Margin comments on the squeeze-out of a molten seal ring

1. "The melt thins as 1/h² − 1/h₀² = 2Pt/(ηW²)."

Here h is the thickness of the melt at time t, h₀ its thickness at t = 0, η its viscosity, W the width of the strip and P the mean excess pressure on it. The comments below derive this law from the following premises.

(a) The melt is an incompressible Newtonian liquid of uniform η.
(b) It fills the gap between two flat, rigid, parallel plates, and it does not slip on them.
(c) The strip is long, so that the flow lies in the plane of its cross-section. Bends and corners of the ring are left out.
(d) The wetted width W stays fixed. Melt that passes an edge has left the gap.
(e) Inertia and surface tension are dropped. Comments 12 and 13 compare both with the terms kept.
(f) The melt is thin: h₀ is much smaller than W.

Conventions: x runs across the strip from its centre line, so the edges lie at x = ±W/2. z runs upward from the lower plate, which is at rest. The upper plate, at z = h, descends at the speed V = −dh/dt, positive during squeeze-out. The velocity components along x and z are u and w. The pressure outside both edges is pₑ until comment 11 allows two different values. P is the mean, over the width, of the normal stress that the melt exerts on a plate, less pₑ, with compression counted positive.

2. "The sideways velocity grows linearly from the centre."

The upper plate descends equally fast at every x. This suggests a field in which w depends on z alone. Write ∂w/∂z = −g(z). Incompressibility reads

∂u/∂x + ∂w/∂z = 0,

so ∂u/∂x = g(z), and integration over x gives u = x g(z) plus a function of z. With equal pressures at the two edges the flow is mirror-symmetric about x = 0, u is odd in x, and the added function vanishes:

u = x g(z).

The model takes this form up to the edges. Comments 3 and 4 show that it satisfies the equations of motion and the conditions on the plates. The condition at the edges is met in the mean over the gap, as comment 5 states.

3. "The profile is parabolic."

The parabola follows from the form in comment 2 without any appeal to thinness. Without inertia the equations of motion are

∂p/∂x = η(∂²u/∂x² + ∂²u/∂z²) = η x g″,
∂p/∂z = η(∂²w/∂x² + ∂²w/∂z²) = −η g′.

Differentiate the first with respect to z and the second with respect to x. Both give ∂²p/∂x∂z, hence

η x g‴ = 0.

This holds at every x, so g‴ = 0 and g is a quadratic in z. No slip requires g(0) = g(h) = 0, which leaves g = C z(h − z).

The constant C follows from the motion of the plate. Since w = 0 at z = 0 and w = −V at z = h,

∫₀ʰ g dz = w(0) − w(h) = V.

The integral of z(h − z) over the gap is h³/6, so C = 6(V/h³) and

g = 6(V/h³) z(h − z),
u = 6(V/h³) x z(h − z),
w = −V(3z²/h² − 2z³/h³).

As a check on volume, the flow through the plane at x, per unit length of strip, is ∫₀ʰ u dz = Vx. The two edges together pass 2·V·W/2 = VW, which is the rate at which the descending plate removes volume from the gap.

4. "The pressure is a parabola across the strip."

From g follows g″ = −12V/h³. The first equation of motion becomes

∂p/∂x = −12ηVx/h³,

and its integral over x is −6ηVx²/h³ plus a function of z. The second equation, ∂p/∂z = −ηg′, fixes that function as −ηg plus a constant A:

p = A − 6ηVx²/h³ − ηg(z).

On the plates g = 0, and there the pressure is a parabola in x.

5. "The pressure vanishes at the edge."

This shorthand stands for a balance of forces. The stress in the melt along x is

σₓₓ = −p + 2η ∂u/∂x = −p + 2ηg.

With surface tension dropped, the surroundings push on each edge with pₑ. The model requires that the mean of σₓₓ over the gap at x = ±W/2 equal −pₑ. The mean of g is V/h, so

−A + 3ηVW²/(2h³) + ηV/h + 2ηV/h = −pₑ,

A = pₑ + 3ηVW²/(2h³) + 3ηV/h.

The last term is the ratio 2h²/W² times the term before it. Setting p = pₑ on the plates at the edge amounts to dropping this last term.

6. "The load is the integral of the pressure."

The normal stress on a plate also has a viscous part. The compression there is

−σ_zz = p − 2η ∂w/∂z = p + 2ηg,

and since g = 0 on the plate, the viscous part vanishes there. The mean of x² over the strip is W²/12. Averaging the plate pressure and subtracting pₑ gives

P = 3ηVW²/(2h³) + 3ηV/h − ηVW²/(2h³),

P = (ηVW²/h³)(1 + 3h²/W²).

By premise (f) the term 3h²/W² is dropped against 1:

P = ηVW²/h³.

The numerical factor is 1 because P is the mean pressure. In the same approximation the excess pressure at the centre is 3ηVW²/(2h³) = 3P/2. If the centre pressure were inserted for P, the calculated speed would be too large by the factor 3/2.

7. "The work of the load goes into shear."

An energy balance tests the factor by another route. For the field of comment 3, ∂w/∂x = 0, and the heat generated per unit volume and time is

η(∂u/∂z)² + 4ηg².

The first part comes from shear and the second from stretching. Since ∂u/∂z = 6Vx(h − 2z)/h³, the shear part integrated over the cross-section is

η (36V²/h⁶)(W³/12)(h³/3) = ηV²W³/h³.

The stretching part gives 24ηV²W/(5h), which is 24h²/(5W²) times the shear part and is dropped by premise (f). The load does work at the rate PWV per unit length. Equating this to the shear heating gives P = ηVW²/h³, as in comment 6.

8. "Integration gives the law."

The speed follows from comment 6 as

−dh/dt = Ph³/(ηW²).

By the chain rule,

d(1/h²)/dt = −(2/h³) dh/dt = 2P/(ηW²).

For constant P the right-hand side does not depend on time or on h. Integration from 0 to t gives

1/h² − 1/h₀² = 2Pt/(ηW²).

Solved for the thickness, it reads

h = h₀/√(1 + t/τ), with τ = ηW²/(2Ph₀²).

The time τ brings h down to h₀/√2, and 3τ brings it down to h₀/2. For t much longer than τ the thickness approaches W√(η/(2Pt)), which no longer contains h₀. At every finite time h is positive, so within the model the plates do not touch.

If the load changes with time, the same integration gives

1/h² − 1/h₀² = (2/(ηW²)) ∫₀ᵗ P dt′.

Two load histories with the same time integral of P leave the same thickness.

9. "The thin-film term may be dropped."

The relation of comment 6 can also be integrated with its bracket intact. From

P = −ηW²(1/h³ + 3/(W²h)) dh/dt

follows

2Pt/(ηW²) = 1/h² − 1/h₀² + (6/W²) ln(h₀/h).

The logarithm lengthens the time needed to reach a given h. To bound this increase, use ln y ≤ y − 1 with y = h₀²/h²:

2 ln(h₀/h) ≤ h₀²/h² − 1 = h₀²(1/h² − 1/h₀²).

Multiplication by 3/W² shows that the added term is at most 3h₀²/W² times 1/h² − 1/h₀². The relative increase in time is therefore at most 3h₀²/W², under the edge condition of comment 5.

10. "W is the width of the strip."

Premise (d) decides the exponent of h. Consider instead a melt that stays between wider plates and spreads. Its cross-section S = hW is then constant, and its width grows. Let the force per unit length be N = PW, held constant. The relation of comment 6 applies at each instant with the current width:

N = ηVW³/h³ = ηVS³/h⁶.

With V = −dh/dt this integrates to

1/h⁵ − 1/h₀⁵ = 5Nt/(ηS³).

The square in the law of comment 8 thus belongs to a melt that leaves a strip of fixed width. A ring with melt confined to facing pads of width W, and with free edges, is described by that case.

A melt that leaves a strip of fixed width thins faster than one that spreads between wider plates, when both start with the same width and thickness and carry the same constant force. The figure shows h/h₀ for both against t/τ, where τ is the time of comment 8 formed with the initial width and the initial mean pressure. The curves start with the same slope and then separate: at t = 3τ the first melt is down to h₀/2, the spreading one only to 0.65 h₀.

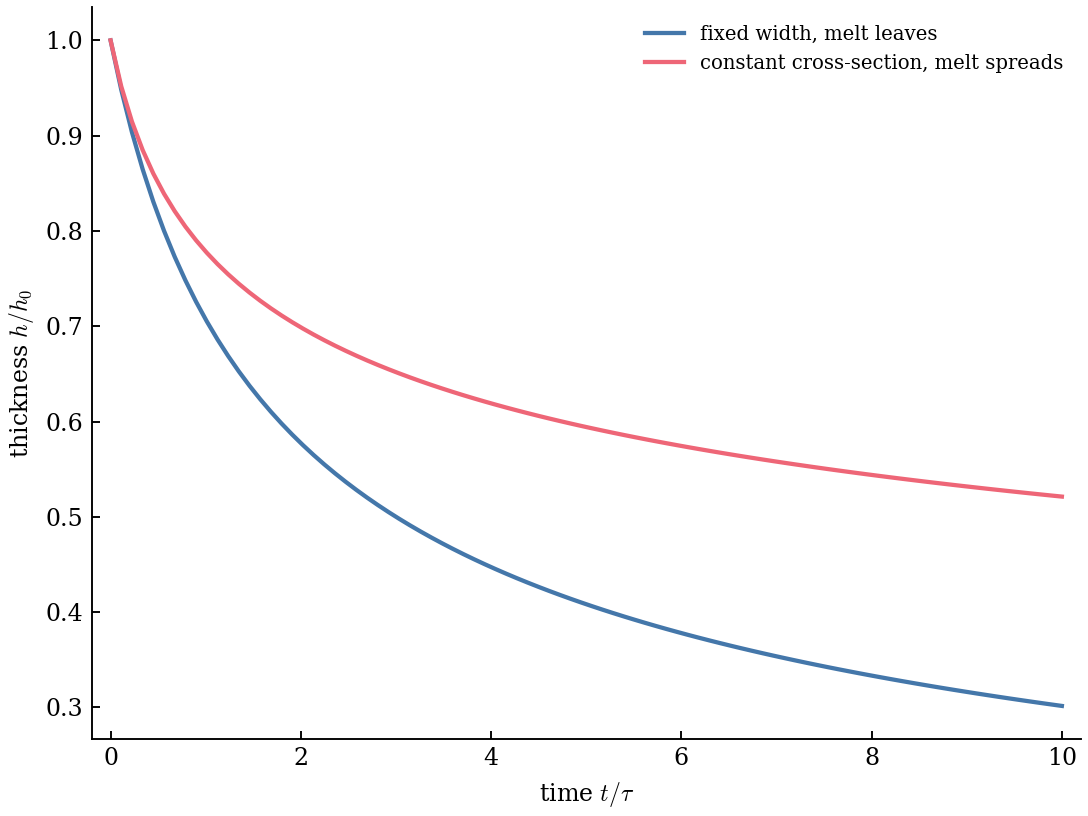

11. "Half of the melt goes to each side."

A seal ring separates a cavity from the outside, and the two edges may face different pressures. Let x increase from the cavity towards the outside, and let D be the outside pressure minus the cavity pressure. The equations without inertia are linear, so a flow driven by D can be added to the squeeze flow. Its pressure is Dx/W, measured from the mean of the two edge pressures. This part is odd in x and adds nothing to the mean over the strip. The thinning law keeps its form if P is measured from the mean of the two edge pressures.

The division of the melt does change. With ηV/h³ = P/W² from comment 6, the thin-film pressure, measured from that mean, is

Dx/W + (6P/W²)(W²/4 − x²).

Its slope vanishes at

xₛ = DW/(12P).

On this line the flow through the gap changes direction. The line stays at the same place while h falls, provided D and P are constant. For |D| < 6P it lies inside the strip. The melt between xₛ and W/2 leaves outward, so the outward share of the expelled volume is

1/2 − D/(12P),

and the share entering the cavity is 1/2 + D/(12P). A higher outside pressure sends more melt into the cavity.

12. "Inertia is dropped."

The size of the dropped terms can be calculated from the solution itself. Let ρ be the density. Integrated over the gap, the inertia terms of the x equation are

ρ ∂/∂t ∫₀ʰ u dz + ρ ∂/∂x ∫₀ʰ u² dz.

The terms from the moving boundary and from vertical transport vanish because u = 0 on both plates. The two integrals are Vx and 6V²x²/(5h), so the inertia terms equal

ρx dV/dt + 12ρxV²/(5h).

At constant load V = Ph³/(ηW²), hence dV/dt = 3(V/h) dh/dt = −3V²/h. The viscous term, integrated over the gap, is

η[∂u/∂z at z = h, less ∂u/∂z at z = 0] = −12ηVx/h².

Relative to the magnitude of this viscous term, the magnitudes of the two inertia terms are ρVh/(4η) and ρVh/(5η). Their sum is

9ρVh/(20η).

Since V varies as h³, this ratio varies as h⁴ and is largest at the start. The comparison refers to a film that already moves according to the law. The acceleration of the melt from rest is left out.

13. "Edge capillarity is dropped."

Let γ be the surface tension, and let the free surface at each edge be a circular arc attached to the rims of both pads. The chord of the arc is h, so its radius is at least h/2. The pressure jump across the surface is γ divided by the radius, at most 2γ/h. This jump shifts the edge pressure.

The surface also pulls on the upper pad along both rims. The vertical pull per unit length is at most γ at each rim, which amounts to at most 2γ/W when spread over the width.

Let P now denote the load per area in excess of pₑ. While h stays above a final thickness h_f, the mean pressure that drives the flow differs from P by at most

B = 2γ(1/h_f + 1/W).

The speed is proportional to the driving pressure. If B < P and t is the time given by the law, the time with capillarity lies between tP/(P + B) and tP/(P − B).

14. "How long does the ring take to thin?"

Consider a model ring of Au-Sn eutectic, wholly molten at 300 °C. Its width is 0.5 mm and its length along the centre line is 20 mm, which is 40 times the width. The melt starts at h₀ = 1500 nm and is to reach h_f = 1000 nm under a mean excess pressure of 15 MPa. The melt has an assumed viscosity of 0.005 Pa s, an assumed density of 15000 kg/m³ and an assumed surface tension of 0.6 N/m. The results are therefore those of the model.

The force that the ring transmits in excess of the edge pressure is P times the area of the strip, 150 N. The pressure at the centre line exceeds the edge pressure by 3P/2 = 22.5 MPa.

The characteristic time of comment 8 is

τ = ηW²/(2Ph₀²) = 1.85 × 10⁻⁵ s.

The time to reach the final thickness is

t = (ηW²/(2P))(1/h_f² − 1/h₀²) = 2.31 × 10⁻⁵ s.

During this time the plate slows from 0.0405 m/s to 0.0120 m/s, and 33.3 % of the melt leaves the gap.

The premises can now be tested for these inputs. By comment 9 the thin-film term lengthens the time by at most the fraction 3h₀²/W² = 2.70 × 10⁻⁵. By comment 12 the magnitudes of the two inertia terms at the start add up to 8.20 % of that of the viscous term. By comment 13 the capillary bound is B = 1.20 MPa, less than a tenth of P, and it places the time between 2.14 × 10⁻⁵ s and 2.52 × 10⁻⁵ s.

Finally, let the outside pressure exceed the cavity pressure by 0.1 MPa, with P measured from the mean of the two. By comment 11 the share of the expelled melt that enters the cavity is 50.06 %. For this model ring, the thinning law gives a squeeze-out time of 2.31 × 10⁻⁵ s.